# Radius and wall width of a skyrmion in the 360° wall model

## Premises and conventions

I consider one isolated skyrmion in a ferromagnetic film of thickness $t$ that fills the $xy$ plane, and I want its radius $R$ and wall width $w$ in terms of the constants of the film. I work in SI units and adopt six premises.

1. The magnetisation is a static continuous field $M_s\mathbf m(x,y)$, with $|\mathbf m|=1$ and no variation across the thickness.
2. The applied magnetic field is zero.
3. The film has an exchange stiffness $A>0$, in J/m, and an interfacial Dzyaloshinskii–Moriya (DM) constant $D>0$, in J/m². The constant $D$ is averaged over the thickness, and its sign convention is that of Eq. (2).
4. The magnetostatic energy density has the local form $\tfrac12\mu_0M_s^2m_z^2$. Together with an interface anisotropy energy $K_i(1-m_z^2)$ per unit area, it leaves the film normal as the easy axis.
5. The texture is axially symmetric, and its polar angle belongs to the two-parameter family of Eq. (5). I minimise the energy within this family.
6. The radius is large compared with the wall width, so that I can expand the energy in $w/R$. I keep the terms through first order in $w/R$.

Since $m_z^2=1-(1-m_z^2)$, the two energies of premise 4 combine, up to a constant, into a density $K(1-m_z^2)$ with the local effective anisotropy

$$K=\frac{K_i}{t}-\frac12\mu_0M_s^2>0. \tag{1}$$

The energy of the film is then

$$E=t\int d^2r\,\Big\{A\big[(\partial_x\mathbf m)^2+(\partial_y\mathbf m)^2\big]+D\big[m_z\nabla\!\cdot\!\mathbf m-(\mathbf m\!\cdot\!\nabla)m_z\big]+K(1-m_z^2)\Big\}. \tag{2}$$

The integrand vanishes for $\mathbf m=\hat{\mathbf z}$, so all energies below are measured from this uniform state. I take the background along $+\hat{\mathbf z}$ and the core of the skyrmion along $-\hat{\mathbf z}$.

## Step 1. Reduction to a radial integral

In polar coordinates $(r,\varphi)$ I write

$$\mathbf m=\big(\sin\theta\cos(\varphi+\gamma),\ \sin\theta\sin(\varphi+\gamma),\ \cos\theta\big),$$

where $\theta=\theta(r)$ runs from $\theta(0)=\pi$ to $\theta(\infty)=0$. The constant $\gamma$ is the helicity, the angle between the in-plane magnetisation and the outward radial direction. A prime denotes $d/dr$.

For the exchange term I need the two polar derivatives. The vector $\partial_r\mathbf m$ has squared length $\theta'^2$, and the vector $r^{-1}\partial_\varphi\mathbf m$ has squared length $\sin^2\theta/r^2$. Hence

$$(\partial_x\mathbf m)^2+(\partial_y\mathbf m)^2=\theta'^2+\frac{\sin^2\theta}{r^2}.$$

For the DM term I use the cylindrical components $m_r=\sin\theta\cos\gamma$ and $m_\varphi=\sin\theta\sin\gamma$. Neither they nor $m_z$ depend on $\varphi$, so

$$\nabla\!\cdot\!\mathbf m=\frac1r\frac{d(rm_r)}{dr}=\cos\gamma\Big(\theta'\cos\theta+\frac{\sin\theta}{r}\Big),\qquad (\mathbf m\!\cdot\!\nabla)m_z=-\theta'\sin^2\theta\cos\gamma .$$

I multiply the first expression by $m_z=\cos\theta$ and subtract the second. The two terms in $\theta'$ add up through $\cos^2\theta+\sin^2\theta=1$, which leaves $\cos\gamma\,(\theta'+\sin\theta\cos\theta/r)$. The anisotropy density is $K\sin^2\theta$. The integral over $\varphi$ supplies a factor $2\pi$, and I obtain

$$E=2\pi t\int_0^\infty\Big[A\Big(\theta'^2+\frac{\sin^2\theta}{r^2}\Big)+D\cos\gamma\Big(\theta'+\frac{\sin\theta\cos\theta}{r}\Big)+K\sin^2\theta\Big]r\,dr. \tag{3}$$

The same derivatives give $\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)=\theta'\sin\theta/r$. The topological charge is therefore

$$Q=\frac1{4\pi}\int\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)\,d^2r=\frac12\int_\pi^0\sin\theta\,d\theta=-1. \tag{4}$$

It is fixed by the boundary values, so varying $R$ and $w$ compares textures of the same charge.

## Step 2. The wall profile

I introduce the scaled distance $s=r/w$ and the ratio $\rho=R/w$. The family of profiles in premise 5 is

$$\theta=2\arctan\frac{\sinh\rho}{\sinh s}. \tag{5}$$

It tends to $\pi$ as $s\to0$ and falls to zero like $e^{-s}$ at large $s$, as the boundary conditions require. At $r=R$ the argument of the arctangent is 1, so $\theta=\pi/2$. My radius is thus the radius of the circle on which $m_z=0$.

To fix the meaning of $w$, I define a single wall in a dimensionless coordinate $u$ by

$$\theta_w(u)=2\arctan e^{-u},\qquad \sin\theta_w=\operatorname{sech}u,\qquad \cos\theta_w=\tanh u,\qquad \frac{d\theta_w}{du}=-\operatorname{sech}u. \tag{6}$$

With $u$ equal to a distance divided by $w$, the width $w$ is the length in the argument of the hyperbolic tangent. The tangent to $\theta_w$ at the wall centre covers the full angle $\pi$ over a distance $\pi w$.

Two such walls, centred at $s=c$ and $s=-c$, add up to an angle $\theta=\theta_w(s-c)+\theta_w(s+c)$. The addition theorem for the tangent gives

$$\tan\frac\theta2=\frac{e^{c-s}+e^{-c-s}}{1-e^{-2s}}=\frac{\cosh c}{\sinh s}.$$

For $\sinh\rho\ge1$ this is Eq. (5), with $\cosh c=\sinh\rho$. Along a diameter, where $s$ runs over the whole real line, the sum falls from $2\pi$ to $0$. A cut through the skyrmion is therefore a 360° wall made of two walls with the same sense of rotation.

The half-angle formulas and the derivative of Eq. (5), written $\theta_s=d\theta/ds$, give

$$\sin\theta=\frac{2\sinh\rho\,\sinh s}{\sinh^2\rho+\sinh^2s},\qquad \cos\theta=\frac{\sinh^2s-\sinh^2\rho}{\sinh^2\rho+\sinh^2s},\qquad \theta_s=-\coth s\,\sin\theta. \tag{7}$$

## Step 3. Scaling and helicity

I substitute $r=ws$ in Eq. (3). The exchange term has two derivatives and becomes independent of $w$ at fixed $\rho$. The DM term has one derivative and acquires a factor $w$, and the anisotropy term has none and acquires $w^2$:

$$E=2\pi t\big[A(J_1+J_2)+Dw\cos\gamma\,J_3+Kw^2J_4\big]. \tag{8}$$

The four integrals are functions of the single variable $\rho$:

$$J_1=\int_0^\infty s\,\theta_s^2\,ds,\qquad J_2=\int_0^\infty\frac{\sin^2\theta}{s}\,ds,$$

$$J_3=\int_0^\infty(s\,\theta_s+\sin\theta\cos\theta)\,ds,\qquad J_4=\int_0^\infty s\sin^2\theta\,ds.$$

The sign of $J_3$ decides the helicity. I integrate its first term by parts. The boundary term $s\theta$ vanishes at both ends, so

$$J_3=-\int_0^\infty\Big(\theta-\frac12\sin2\theta\Big)ds<0,$$

because $\sin2\theta<2\theta$ for $\theta>0$. With $D>0$ the energy is then lowest at $\cos\gamma=1$, whatever $R$ and $w$ are. I set $\gamma=0$ from here on: the wall is of Néel type, with its in-plane magnetisation pointing outward.

At fixed $\rho$, Eq. (8) is a quadratic in $w$ with the positive leading coefficient $2\pi tKJ_4$. Its minimum lies at

$$w=-\frac{DJ_3}{2KJ_4},\qquad\text{where}\qquad E=2\pi t\Big[A(J_1+J_2)-\frac{D^2J_3^2}{4KJ_4}\Big]. \tag{9}$$

Equations (8) and (9) rest on premises 1 to 5 and hold for every $\rho>0$.

## Step 4. The four integrals at large radius

Now I use premise 6. I split the range of integration at $s=\rho/2$ into a core and an outer region.

**The core, $s<\rho/2$.** Dropping $\sinh^2s$ from the denominator in Eq. (7) gives the bounds

$$\sin\theta\le\frac{2\sinh s}{\sinh\rho},\qquad |\theta_s|\le\frac{2\cosh s}{\sinh\rho}.$$

Both are of order $e^{-\rho/2}$ or smaller in the core. The factor $1/s$ in $J_2$ causes no divergence, since $\sinh^2s/s$ vanishes at the origin and increases with $s$. The core contributes at most a term of order $\rho e^{-\rho/2}$ to each integral.

**The outer region, $s\ge\rho/2$.** I put $u=s-\rho$ and rewrite Eq. (5) as

$$\tan\frac\theta2=g\,e^{-u},\qquad g=\frac{1-e^{-2\rho}}{1-e^{-2s}}.$$

This says that $\theta=\theta_w(u-\ln g)$. In the outer region both $\ln g$ and $\coth s-1$ are of order $e^{-\rho}$ or smaller. By Eqs. (6) and (7) I may therefore replace $\sin\theta$ by $\operatorname{sech}u$, $\cos\theta$ by $\tanh u$ and $\theta_s$ by $-\operatorname{sech}u$, with an error of order $\rho e^{-\rho}$ in the integrals. In $J_1$, $J_3$ and $J_4$ I also move the lower limit from $u=-\rho/2$ to $-\infty$. Since $\operatorname{sech}u\le2e^{-|u|}$, the added tails are again at most of order $\rho e^{-\rho/2}$.

I need three integrals over the real line:

$$\int\operatorname{sech}^2u\,du=2,\qquad \int\operatorname{sech}u\,du=\pi,\qquad \int u^2\operatorname{sech}^2u\,du=\frac{\pi^2}{6}.$$

The first has the antiderivative $\tanh u$, and the second has the antiderivative $-\theta_w(u)$. For the third I expand $\operatorname{sech}^2u=4\sum_{n\ge1}(-1)^{n-1}n\,e^{-2nu}$ for $u>0$ and use $\int_0^\infty u^2e^{-2nu}du=1/(4n^3)$. The two half-lines together give $2\sum_{n\ge1}(-1)^{n-1}/n^2=\pi^2/6$.

The functions $u\operatorname{sech}^2u$, $u\operatorname{sech}u$ and $\operatorname{sech}u\tanh u$ are odd and integrate to zero. Up to the exponentially small remainders bounded above, I find

$$J_1\simeq J_4\simeq\int(\rho+u)\operatorname{sech}^2u\,du=2\rho, \tag{10}$$

$$J_3\simeq\int\big[-(\rho+u)\operatorname{sech}u+\operatorname{sech}u\tanh u\big]du=-\pi\rho. \tag{11}$$

In $J_2$ the integrand becomes $\operatorname{sech}^2u/(\rho+u)$, and I must stay away from the pole at $u=-\rho$. I restrict the integral to $|u|\le\rho/2$, which drops a further exponentially small tail, and use the identity

$$\frac1{\rho+u}=\frac1\rho-\frac{u}{\rho^2}+\frac{u^2}{\rho^3}-\frac{u^3}{\rho^4}+\frac{u^4}{\rho^4(\rho+u)}.$$

The odd powers drop out on the symmetric interval, and the last term is bounded there by $2u^4/\rho^5$. Extending the remaining two integrals to the real line gives

$$J_2=\frac2\rho+\frac{\pi^2}{6\rho^3}+O(\rho^{-5}). \tag{12}$$

The remainders in Eqs. (10) and (11) fall faster than any power of $1/\rho$. It is therefore consistent to keep the term $2/\rho$ of $J_2$ next to the terms proportional to $\rho$, and the first term that I drop is $\pi^2/(6\rho^3)$. Inserting Eqs. (10) to (12) in Eq. (8), with $\rho w=R$, gives the large-radius energy

$$E(R,w)=4\pi t\Big[A\Big(\frac Rw+\frac wR\Big)-\frac\pi2DR+KwR\Big]. \tag{13}$$

## Step 5. Minimisation

The pairs $(R,w)$ and $(\rho,w)$ correspond one to one for positive values, so I may minimise in the second pair. In these variables

$$E=4\pi t\Big[A\Big(\rho+\frac1\rho\Big)+\rho\Big(Kw^2-\frac\pi2Dw\Big)\Big].$$

I complete the square in $w$:

$$Kw^2-\frac\pi2Dw=K\Big(w-\frac\pi4\frac DK\Big)^2-\Big(\frac\pi4\Big)^2\frac{D^2}{K}.$$

The last term suggests the definitions

$$D_c=\frac4\pi\sqrt{AK},\qquad \delta=\frac D{D_c},$$

with which $(\pi/4)^2D^2/K=A\delta^2$. The energy becomes

$$E=4\pi t\Big\{K\rho\Big(w-\frac\pi4\frac DK\Big)^2+A\Big[(1-\delta^2)\rho+\frac1\rho\Big]\Big\}. \tag{14}$$

The first term is non-negative and vanishes at $w=(\pi/4)D/K$ for every $\rho$. This fixes the width, and what remains is the function of $\rho$ in square brackets.

If $\delta\ge1$, its derivative $1-\delta^2-1/\rho^2$ is negative for every $\rho$. The energy then decreases steadily as the skyrmion grows, and Eq. (13) has no stationary point at finite radius.

If $\delta<1$, I can complete a second square:

$$(1-\delta^2)\rho+\frac1\rho=2\sqrt{1-\delta^2}+\frac1\rho\Big(\rho\sqrt{1-\delta^2}-1\Big)^2 .$$

The energy is now a constant plus two non-negative terms, and both vanish at a single point, where $\rho$ equals $\rho_*=1/\sqrt{1-\delta^2}$. That point is the unique global minimum of Eq. (13). Marking the values there with a star, I have the result

$$\boxed{\,w_*=\frac\pi4\frac DK,\qquad R_*=\frac{w_*}{\sqrt{1-(D/D_c)^2}},\qquad D<D_c=\frac4\pi\sqrt{AK}\,} \tag{15}$$

The constant is the energy of the skyrmion above the uniform state:

$$E_*=8\pi At\sqrt{1-\delta^2}=\frac{8\pi At}{\rho_*}. \tag{16}$$

As $D$ approaches $D_c$ from below, the radius diverges and $E_*$ tends to zero, while the width stays finite.

## Step 6. The meaning of the critical constant

For a straight Néel wall with the profile $\theta_w(n/w)$, where $n$ is the distance along the wall normal, the energy density of Eq. (2) is $A(d\theta/dn)^2+D\,d\theta/dn+K\sin^2\theta$. Integrating over $n$ with the integrals of Step 4 gives the energy per unit wall area

$$\sigma(w)=2\Big(\frac Aw+Kw\Big)-\pi D.$$

This is smallest at $w=\Delta=\sqrt{A/K}$, where it takes the value

$$\sigma(\Delta)=4\sqrt{AK}-\pi D=\pi(D_c-D). \tag{17}$$

Thus $D_c$ is the DM constant at which a straight wall costs no energy. In terms of $\sigma$, Eq. (13) reads

$$E=2\pi Rt\,\sigma(w)+4\pi At\,\frac wR.$$

The first term is the area of the cylindrical wall times its tension, and for $D<D_c$ it favours a smaller circle. The second term comes from $J_2$, the exchange cost of turning the in-plane magnetisation once around the circle, and it favours a larger one.

This form gives me a second route to Eq. (15). Setting the derivatives with respect to $w$ and $R$ to zero yields

$$\frac A{w^2}=K+\frac A{R^2},\qquad \frac Aw+Kw-\frac\pi2D=\frac{Aw}{R^2}.$$

The first condition, multiplied by $w$, says that $A/w-Aw/R^2=Kw$. The second then reduces to $Kw=\pi D/4$, which is the width in Eq. (15). Putting this back in the first gives $w^2/R^2=1-Kw^2/A=1-\delta^2$, which is the radius. I also read off that $w_*=\delta\,\Delta$. The skyrmion wall is narrower than the straight wall because the term $A/R^2$ adds to $K$ in the first condition.

## Step 7. The condition of large radius

The inequality $D<D_c$ ensures that Eq. (13) has a minimum. Premise 6 asks in addition that this minimum lie at large $\rho$, which by Eq. (15) means

$$1-(D/D_c)^2\ll1.$$

To make this quantitative, I restore the first dropped term of Eq. (12). It adds $\pi^3At/(3\rho^3)$ to the energy. At fixed $\rho$ this does not depend on $w$, so the width $w_*$ is unchanged. The square bracket in Eq. (14) becomes

$$(1-\delta^2)\rho+\frac1\rho+\frac{\pi^2}{12\rho^3}.$$

With $1-\delta^2=1/\rho_*^2$, its derivative vanishes when

$$\frac1{\rho_*^2}=\frac1{\rho^2}+\frac{\pi^2}{4\rho^4}.$$

This is a quadratic equation for $\rho^2$, and its positive root is

$$\rho^2=\frac{\rho_*^2}{2}\Big(1+\sqrt{1+\pi^2/\rho_*^2}\Big).$$

Expanding for large $\rho_*$, I find that the dropped term enlarges the radius to $R_*(1+\eta)$, where to leading order

$$\eta=\frac{\pi^2}{8\rho_*^2}=\frac{\pi^2}{8}\big(1-\delta^2\big). \tag{18}$$

The range of validity of Eq. (15) is therefore that of premises 1 to 5, with $D<D_c$ and $\eta\ll1$.

## Step 8. Response to a change of anisotropy

I now let a gate change $K$ and add one premise: a voltage $V$ across an oxide of thickness $t_{\rm ox}$ shifts the interface anisotropy uniformly and linearly, and leaves $A$, $D$, $M_s$ and $t$ unchanged. With a coefficient $\xi>0$, and with the polarity chosen so that positive $V$ lowers the anisotropy, Eq. (1) gives

$$K_i(V)=K_i(0)-\frac{\xi V}{t_{\rm ox}},\qquad K(V)=K_0-\frac{\xi V}{t\,t_{\rm ox}}. \tag{19}$$

At fixed $A$ and $D$, the condition $D<D_c$ is a lower bound on the anisotropy. I define $K_c=(\pi/4)^2D^2/A$, so that $\delta^2=K_c/K$, and Eq. (15) takes the form

$$R_*=\frac{\pi D}{4\sqrt{K(K-K_c)}},\qquad K>K_c.$$

I take logarithmic derivatives and use $K/(K-K_c)=\rho_*^2$:

$$\frac{d\ln w_*}{d\ln K}=-1,\qquad \frac{d\ln R_*}{d\ln K}=-\frac12-\frac{K}{2(K-K_c)}=-\frac{1+\rho_*^2}{2}. \tag{20}$$

Lowering $K$ increases both lengths. Since $\rho_*>1$, the relative change of the radius exceeds that of the width.

For a finite step I write $K_1=(1-\varepsilon)K_0$ and label the minima before and after by 0 and 1. The width scales as $1/K$. For the radius I need $K_1-K_c=K_0-K_c-\varepsilon K_0=(K_0-K_c)(1-\varepsilon\rho_0^2)$. Then

$$\frac{w_1}{w_0}=\frac1{1-\varepsilon},\qquad \frac{R_1}{R_0}=\frac1{\sqrt{(1-\varepsilon)(1-\varepsilon\rho_0^2)}}. \tag{21}$$

A minimum at finite radius survives the step if

$$\varepsilon<\varepsilon_c=\frac1{\rho_0^2}=1-\frac{K_c}{K_0}. \tag{22}$$

By Eq. (19), the step takes the voltage $V=\varepsilon K_0t\,t_{\rm ox}/\xi$.

## Numerical illustration: a gated CoFeB layer

I take a model of a voltage-gated CoFeB layer in which the gate lowers $K$ by 10 percent. All of its parameters are assumed, so the results belong to the model and are not properties of the material. I assume $A$ = 10 pJ/m, $D$ = 1.2 mJ/m², $K_0$ = 100 kJ/m³ and $t$ = 1 nm for the film. For the gate I assume $t_{\rm ox}$ = 2 nm and $\xi$ = 50 fJ/(V m).

The critical anisotropy is $K_c$ = 88.8 kJ/m³. By Eq. (22) the minimum survives any reduction below 11.2 percent, a limit reached at 0.447 V. The chosen reduction takes 0.400 V and stays within this limit. Equations (15) to (18) give the following values.

| Quantity | Gate off | Gate on |
|---|---|---|
| $K$ (kJ/m³) | 100 | 90 |
| $D_c$ (mJ/m²) | 1.273 | 1.208 |
| $\delta=D/D_c$ | 0.9425 | 0.9935 |
| Straight-wall tension $\sigma(\Delta)$ (mJ/m²) | 0.230 | 0.0248 |
| Width $w_*$ (nm) | 9.42 | 10.5 |
| Ratio $\rho_*$ | 2.99 | 8.76 |
| Radius $R_*$ (nm) | 28.2 | 91.7 |
| Energy $E_*$ (eV) | 0.524 | 0.179 |
| Radius correction $\eta$ (percent) | 14 | 1.6 |

The wall widens by a factor of 1.11, and the radius grows by a factor of 3.25. Most of this growth comes from the ratio $\rho_*$, which rises by a factor of 2.93 as $D_c$ moves down towards $D$. The logarithmic slope of the radius at zero voltage is −4.97 by Eq. (20). A linear extrapolation with this slope would give a factor of 1.50, which falls short of Eq. (21) because the step covers 89 percent of the distance from $K_0$ to $K_c$.

The radius climbs ever more steeply as $K$ falls towards $K_c$ = 88.8 kJ/m³, where it diverges, while the wall width grows only as $1/K$. The figure shows both lengths from Eq. (15) on a logarithmic scale, with $A$ = 10 pJ/m and $D$ = 1.2 mJ/m² held fixed. The vertical lines mark the anisotropy with the gate off and on.

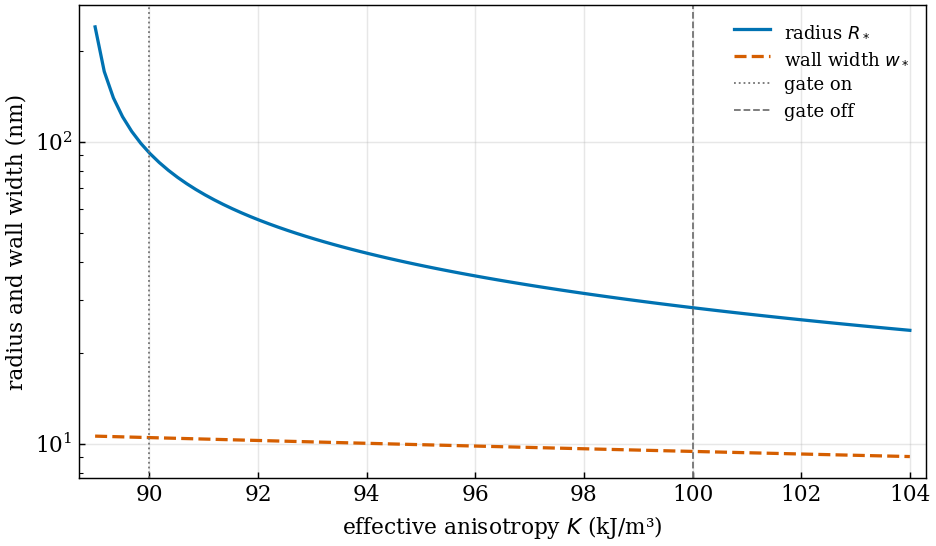

Equation (22) also limits how well the ungated state can satisfy premise 6. For the minimum to survive this reduction, $\rho_0$ must be below $1/\sqrt\varepsilon$ = 3.16. By Eq. (18), $\eta$ then exceeds 12 percent before the gate is applied, whatever $A$, $D$ and $K_0$ are.

I therefore repeat the calculation without premise 6. I evaluate $J_1$ to $J_4$ by quadrature with the full profile of Eq. (7), locate the minimum of the energy in Eq. (9) as a function of $\rho$ near $\rho_*$, and take the width from the same equation. With the gate off I find $w$ = 9.47 nm and $R$ = 32.5 nm. With the gate on I find $w$ = 10.5 nm and $R$ = 93.2 nm.

Both widths agree with Eq. (15) to within 1 percent. The radii exceed those of Eq. (15) by 15 and 1.7 percent, close to the values of $\eta$ in the table. In this model, lowering $K$ by 10 percent thus enlarges the skyrmion radius by a factor of 2.87 with the full profile, and by a factor of 3.25 in the large-radius limit.